# Active-particle fraction for a Gaussian size distribution

## Premises and conventions

An abrasive particle between pad and wafer is called active, or loaded, if both surfaces press on it with a positive normal force. The active fraction $f$ is a number fraction: loaded particles divided by all particles lying in the contact patch under study. Particle size means diameter $d$. The derivation uses five premises.

1. **Flat patch.** The undeformed wafer surface and the undeformed pad surface are parallel planes within the patch. Their separation is the gap $g$. The particles form a single layer between them.
2. **Rigid spheres.** The particles are spheres that do not deform.
3. **Normal equilibrium.** The normal forces on a particle come from wafer and pad alone, and they balance. Each force is zero unless the particle indents the surface concerned. For positive indentation it is a continuous, strictly increasing function of the indentation depth that starts from zero. The two functions may differ from each other and may depend on $d$.
4. **Independent indentations.** The indentation made by one particle does not displace the reference planes at another particle.
5. **Size distribution with an upper end.** The diameters follow a Gaussian density with parameters $m$ and $q$, restricted to $0<d<d_{\max}$ and normalised again on that interval. The endpoint $d_{\max}$ is the largest abrasive size. A particle of this size indents wafer and pad by the total depth $s$, with $0<s<d_{\max}$.

The standard normal density and distribution function are written

$$
\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad
\Phi(x)=\int_{-\infty}^{x}\varphi(u)\,du .
$$

## Which particles are loaded

Let the undeformed pad plane lie at height $z=0$ and the undeformed wafer plane at $z=g$. If the top of a particle is at height $z_t$, its bottom is at $z_t-d$. The top extends beyond the wafer plane by $\delta_w=z_t-g$, and the bottom extends beyond the pad plane by $\delta_p=d-z_t$. A positive value is an indentation depth, and a negative value is a clearance. Adding the two removes the unknown height $z_t$:

$$
\delta_w+\delta_p=d-g. \tag{1}
$$

Suppose first that $d\le g$. Then the sum in (1) is not positive, so $\delta_w$ and $\delta_p$ cannot both be positive. At least one of the two forces is therefore zero. By normal equilibrium the other is zero too, and the particle is not loaded.

Now suppose that $d>g$, and write $D=d-g>0$. If one of the two depths were zero or negative, the force on that side would vanish. Equilibrium would make the other force vanish as well, so neither depth would be positive. Their sum could then not equal $D$. Both depths are consequently positive, and with $\delta_w=x$ the force balance reads

$$
G(x)=F_w(x)-F_p(D-x)=0,\qquad 0<x<D .
$$

The function $G$ is continuous and strictly increasing, because $F_w(x)$ rises with $x$ while $F_p(D-x)$ falls. At the ends, $G(0)=-F_p(D)<0$ and $G(D)=F_w(D)>0$. There is thus exactly one root, and the force there is positive.

Under the stated premises this proves

$$
\text{a particle is loaded}\quad\Longleftrightarrow\quad d>g. \tag{2}
$$

The force laws decide how $D$ is divided between wafer and pad. They do not enter the criterion (2) once $g$ is known.

## The gap set by the largest abrasive

Equation (1), applied to a particle of diameter $d_{\max}$, has the left-hand side $s$ by definition. Hence

$$
g=d_{\max}-s. \tag{3}
$$

A particle of diameter $d>g$ has the total indentation

$$
D(d)=d-g=s-(d_{\max}-d). \tag{4}
$$

Its indentation is smaller than $s$ by exactly the amount by which its diameter falls short of the largest one. A particle that is smaller than the largest by $s$ or more carries no load.

## The normalised size density

Introduce the reduced size $u=(d-m)/q$ and the three reduced limits

$$
a=\frac{g-m}{q},\qquad b=\frac{d_{\max}-m}{q},\qquad c=-\frac{m}{q}. \tag{5}
$$

They belong to the gap, to the largest particle and to zero diameter. Since $0<g<d_{\max}$, they are ordered as $c<a<b$. Equation (3) gives

$$
a=b-\frac{s}{q}. \tag{6}
$$

By premise 5 the density of diameters is $p(d)=\varphi\big((d-m)/q\big)/(qZ)$ for $0<d<d_{\max}$ and zero elsewhere. The constant $Z$ follows from the requirement that $p$ integrate to one. With $dd=q\,du$,

$$
1=\int_0^{d_{\max}}p(d)\,dd=\frac1Z\int_c^b\varphi(u)\,du
\quad\Longrightarrow\quad
Z=\Phi(b)-\Phi(c). \tag{7}
$$

## The active fraction

By (2), the active fraction is the integral of $p$ over diameters above the gap. Its upper limit is $d_{\max}$, because no larger particles exist:

$$
f=\int_g^{d_{\max}}p(d)\,dd=\frac1Z\int_a^b\varphi(u)\,du .
$$

Evaluating the integral and inserting (7) gives the result

$$
\boxed{\,f=\frac{\Phi(b)-\Phi(a)}{\Phi(b)-\Phi(c)}
=\frac{\Phi\!\left(\frac{d_{\max}-m}{q}\right)-\Phi\!\left(\frac{d_{\max}-s-m}{q}\right)}
{\Phi\!\left(\frac{d_{\max}-m}{q}\right)-\Phi\!\left(-\frac{m}{q}\right)}\,} \tag{8}
$$

Both ends come out as the premises demand. For $s\to0$ the gap approaches $d_{\max}$, so $a\to b$ and $f\to0$. For $s\to d_{\max}$ the gap closes, so $a\to c$ and $f\to1$.

## Relation to the one-sided Gaussian tail

If $b\to\infty$ and $c\to-\infty$ at fixed $a$, then $\Phi(b)\to1$ and $\Phi(c)\to0$, and (8) becomes

$$
f_\infty=1-\Phi(a)=1-\Phi\!\left(\frac{g-m}{q}\right). \tag{9}
$$

This is the fraction of an unrestricted Gaussian lying above a prescribed gap. An unrestricted Gaussian has no largest diameter, so equation (3) cannot supply its gap. If $g$ is nevertheless taken from (3) with a finite $d_{\max}$, formula (9) also counts diameters above $d_{\max}$, which premise 5 excludes.

The resulting difference follows by putting both expressions over the denominator $Z$:

$$
f_\infty-f=\frac{[1-\Phi(a)][\Phi(b)-\Phi(c)]-\Phi(b)+\Phi(a)}{Z}.
$$

On expanding the numerator, the terms $\pm\Phi(b)$ cancel. The remaining four terms group into

$$
f_\infty-f=\frac{\Phi(a)\,[1-\Phi(b)]-\Phi(c)\,[1-\Phi(a)]}{Z}. \tag{10}
$$

The first term comes from the missing upper tail and the second from the missing negative diameters. At $s\to0$, where $a\to b$, the difference tends to $1-\Phi(b)$. Formula (9) thus retains a non-zero active fraction when the indentation vanishes, whereas (8) gives zero.

## Dependence on the indentation

Equation (6) gives $da/ds=-1/q$ at fixed $m$, $q$ and $d_{\max}$. Differentiating (8), and using $\Phi'=\varphi$ and $\varphi'(a)=-a\varphi(a)$, yields

$$
\frac{df}{ds}=\frac{\varphi(a)}{qZ},\qquad
\frac{d^2f}{ds^2}=\frac{a\,\varphi(a)}{q^2Z}. \tag{11}
$$

The first derivative is positive, so a deeper indentation activates more particles. The second derivative is positive as long as $a>0$, that is, as long as the gap exceeds $m$. In that range $f(s)$ is strictly convex. Because it starts from $f(0)=0$, convexity gives

$$
f(2s)>2f(s)\qquad\text{for}\qquad 2s\le d_{\max}-m. \tag{12}
$$

Doubling the indentation then more than doubles the number of active particles. For a vanishing indentation, (11) gives the leading term

$$
f\simeq\frac{\varphi(b)}{qZ}\,s\qquad(s\to0). \tag{13}
$$

Equation (8) can also be solved for the indentation that gives a chosen fraction $0<f<1$. Rearrangement gives $\Phi(a)=\Phi(b)-fZ$. The right-hand side lies between $\Phi(c)$ and $\Phi(b)$, and $\Phi$ is strictly increasing, so $a$ is unique. With (6),

$$
s=q\left[b-\Phi^{-1}\big(\Phi(b)-fZ\big)\right]. \tag{14}
$$

## Mean indentation of the active particles

The active particles do not share the indentation $s$ of the largest one. Their mean total indentation is the average of (4) over the loaded part of the distribution:

$$
\overline D=\frac{\int_g^{d_{\max}}(d-g)\,p(d)\,dd}{\int_g^{d_{\max}}p(d)\,dd}
=q\,\frac{\int_a^b(u-a)\,\varphi(u)\,du}{\int_a^b\varphi(u)\,du}.
$$

Since $u\varphi(u)=-\varphi'(u)$, the integral of $u\varphi$ from $a$ to $b$ is $\varphi(a)-\varphi(b)$. Therefore

$$
\overline D=q\left[\frac{\varphi(a)-\varphi(b)}{\Phi(b)-\Phi(a)}-a\right]. \tag{15}
$$

For $a\ge0$ the density $p$ decreases throughout the loaded interval. Pair the points at equal distances $x$ above and below the midpoint $g+s/2$:

$$
\int_g^{d_{\max}}\!\left(d-g-\tfrac s2\right)p(d)\,dd
=\int_0^{s/2}x\left[p\!\left(g+\tfrac s2+x\right)-p\!\left(g+\tfrac s2-x\right)\right]dx<0 .
$$

Division by $f$ shows that $\overline D<s/2$ whenever the gap is at least $m$.

## Meaning of the two Gaussian parameters

The numbers $m$ and $q$ are the mean and standard deviation of the unrestricted parent Gaussian. The mean and variance of the restricted population follow from two integrals. The first is the one just used, now taken from $c$ to $b$. The second follows from integration by parts:

$$
\int_c^b u^2\varphi(u)\,du=\big[-u\varphi(u)\big]_c^b+\int_c^b\varphi(u)\,du
=Z-b\varphi(b)+c\varphi(c).
$$

With $\Lambda=[\varphi(b)-\varphi(c)]/Z$, the mean of $u$ is $-\Lambda$. Converting back to diameters, the mean and variance of the restricted population are

$$
\overline d=m-q\Lambda,\qquad
\sigma_d^2=q^2\left[1-\frac{b\varphi(b)-c\varphi(c)}{Z}-\Lambda^2\right]. \tag{16}
$$

If a size analysis reports $\overline d$ and $\sigma_d$ of the restricted population, equations (16) must be solved for $m$ and $q$ before (8) is applied.

## Numerical illustration: narrow colloidal silica

Consider a model slurry of colloidal silica whose parent Gaussian has a relative spread $q/m$ of 5 percent. The remaining parameters are assumed: a parent mean $m$ of 80 nm, an upper size limit 3 standard deviations above the mean, and a total indentation $s$ of 4 nm for the largest particle. The results describe this model slurry.

The standard deviation is $q=$ 4 nm, and the largest diameter is $d_{\max}=m+bq=$ 92 nm. Equation (3) gives the gap $g=$ 88 nm. The reduced limits are $a=$ 2.00, $b=$ 3.00 and $c=$ -20.00. The corresponding values of the distribution function are

- $\Phi(a)=$ 0.97725,
- $\Phi(b)=$ 0.99865,
- $\Phi(c)=$ 2.75 × 10⁻⁸⁹.

Inserted in (8), they give

$f=$ 2.14 percent.

The one-sided formula (9) would give 2.28 percent, which is larger than $f$ by 6.16 percent of $f$. The mean total indentation of the active particles is, by (15), $\overline D=$ 1.26 nm. This is less than half of $s$, as derived for a gap above $m$.

Other assumed indentations, with the same size distribution, give the following values.

| $s$ (nm) | $g$ (nm) | $a$ | $f$ from (8) (percent) | $1-\Phi(a)$ (percent) |
|---:|---:|---:|---:|---:|
| 2 | 90 | 2.50 | 0.487 | 0.621 |
| 4 | 88 | 2.00 | 2.14 | 2.28 |
| 8 | 84 | 1.00 | 15.8 | 15.9 |
| 14 | 78 | -0.50 | 69.1 | 69.1 |

The first three rows double the indentation twice, and each doubling raises the active fraction by more than a factor of two, in accordance with (12). From (14), half of the particles are active at $s=$ 12.01 nm.

The active fraction (8) is compared with the one-sided formula (9) as the indentation $s$ varies, with $m=$ 80 nm, $q=$ 4 nm and $d_{\max}=$ 92 nm held fixed. The two curves merge at large indentations. Towards small $s$ the fraction from (8) falls in proportion to $s$, whereas the one-sided tail levels off at $1-\Phi(b)=$ 0.135 percent.

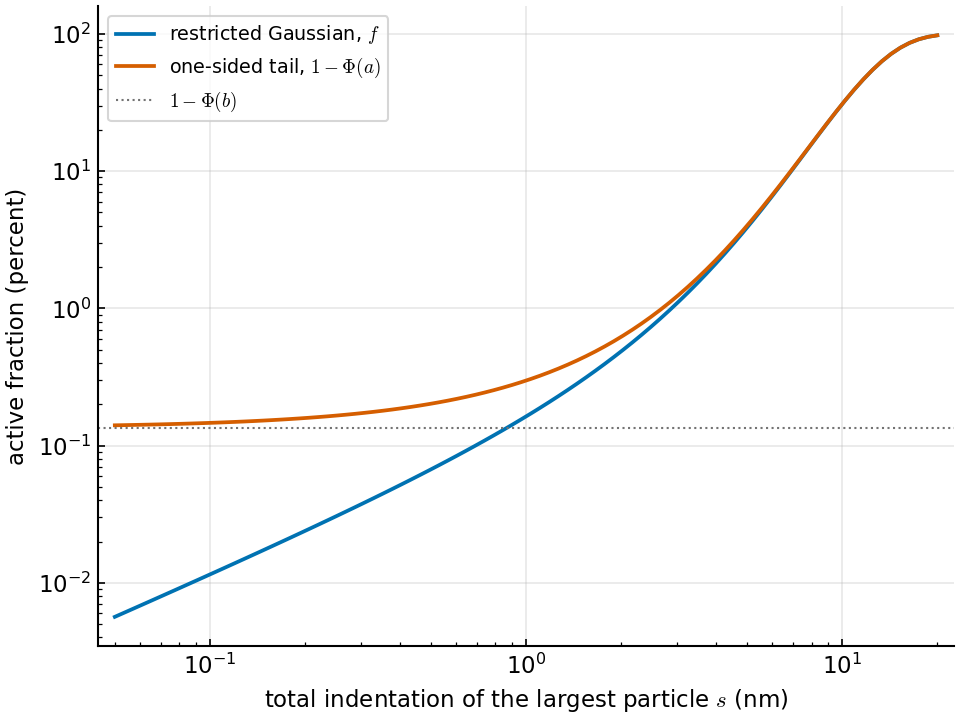

The restriction to diameters below $d_{\max}$ changes the moments as described by (16). The restricted population has a mean of 79.98 nm and a relative spread $\sigma_d/\overline d$ of 4.97 percent.